# Ohnishi scaling from a seven-level surface

Ar ions remove a polyhydroxystyrene resist with repeat unit $\mathrm{C_8H_8O}$. How does the removal speed depend on composition? One column of monomers answers this in closed form.

## Premises and conventions

- $N$, $N_C$ and $N_O$ are the total, carbon and oxygen atoms per monomer. Here they are 17, 8 and 1.
- Each polymer oxygen takes one carbon with it as CO. This CO and the hydrogen leave without using up any of the ion yield.
- The other $M=N_C-N_O$ carbons are *unpaired*, and $M>0$. Here $M=7$.
- $Y$ is the mean number of unpaired carbons removed per ion. It counts no other atoms and does not depend on composition.
- $J$ is the ion flux onto the surface, $n$ the total atomic density, and $v>0$ the speed at which the surface recedes.

## The model

A column of cross-section $A$ holds one monomer per layer. A monomer occupies the volume $N/n$, so the layer height is

$$h=\frac{N}{nA}.$$

The state of the surface is the number $m=1,\dots,M$ of unpaired carbons left in the top monomer. Ions remove them one at a time, as random events at the constant rate

$$k=JYA.$$

Each event lowers $m$ by one. The event that starts from $m=1$ also releases the CO and the hydrogen. The surface then drops by $h$ and exposes a fresh monomer with $m=M$.

## Closed solution

Let $p_m$ be the probability of level $m$. Then

$$\dot p_m=k(p_{m+1}-p_m)\quad(m<M),\qquad \dot p_M=k(p_1-p_M).$$

In the steady state all $p_m$ are equal, and since they sum to one, $p_m=1/M$. The surface drops by $h$ at the mean rate $kp_1$, so

$$v=h\,k\,p_1=\frac{N}{nA}\,\frac{JYA}{M}=\frac{JY}{n}\,\frac{N}{N_C-N_O}.$$

The column area cancels. The last factor is the Ohnishi number, which is $17/7$ for this resist.

## Numbers

Take a flux of 10¹⁵ cm⁻² s⁻¹. The model parameters are assumed: $Y$ = 0.5, $n$ = 10²³ cm⁻³ and $A$ = 0.25 nm².

| Quantity | Value |
|---|---|
| Layer height $h$ | 0.680 nm |
| Event rate $k$ | 1.25 s⁻¹ |
| Probability $p_1$ | 0.143 |
| Mean time per monomer $M/k$ | 5.60 s |
| Speed $hkp_1$ from the seven levels | 0.121 nm/s |
| Speed from the general formula | 0.121 nm/s |

The speeds are those of the model, since they rest on assumed parameters.

## Comparison with the general statement

The general statement needs no columns or levels. A volume of polymer contains $n/N$ monomers per unit volume, hence $nM/N$ unpaired carbons per unit volume. When the surface recedes steadily at unchanged composition, the number exposed per area and time equals the number removed:

$$v\,\frac{n(N_C-N_O)}{N}=JY.$$

Solving for $v$ gives the same formula. The seven-level model therefore reproduces it exactly for the mean speed.

## What the oxygen does

Remove the oxygen from the repeat unit, leaving $\mathrm{C_8H_8}$, and keep $J$, $Y$ and $n$ fixed. The surface now has eight levels, and the Ohnishi number is $16/8=2$. The speed ratio is

$$\frac{v(\mathrm{C_8H_8O})}{v(\mathrm{C_8H_8})}=\frac{17/7}{2}=\frac{17}{14},$$

or 1.21. The oxygen raises the speed in two ways: it spares the ions one carbon per monomer, and at fixed $n$ it adds one atom to the monomer's volume.

The plot below shows the speed against $N_O$, with $N_C$ = 8 and 8 hydrogen atoms per monomer, at the fixed values $J$ = 10¹⁵ cm⁻² s⁻¹, $Y$ = 0.5 and $n$ = 10²³ cm⁻³; between whole values of $N_O$ the lines only guide the eye. The lower curve leaves out the volume of the added oxygen, so its rise comes from the spared carbon alone, and the gap to the upper curve is the effect of the volume. Both curves steepen as fewer unpaired carbons remain.

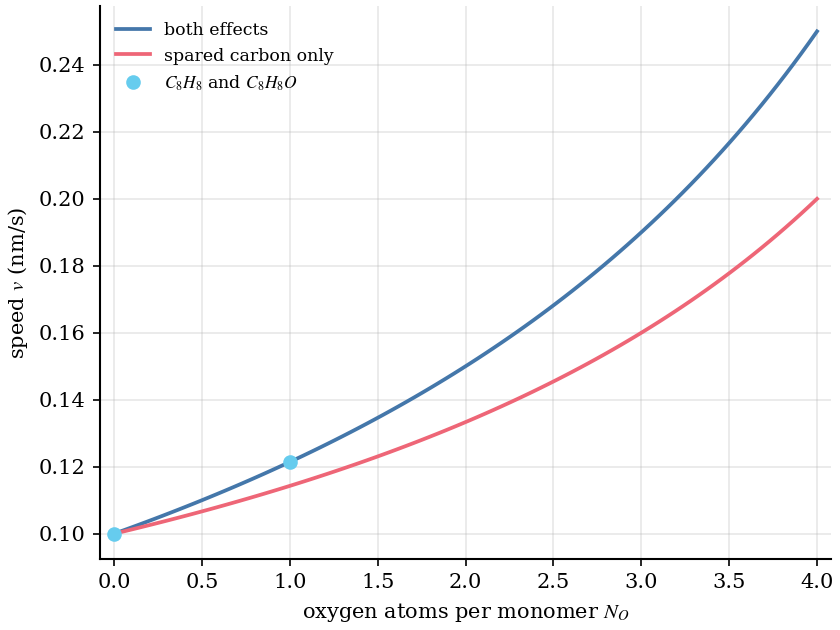

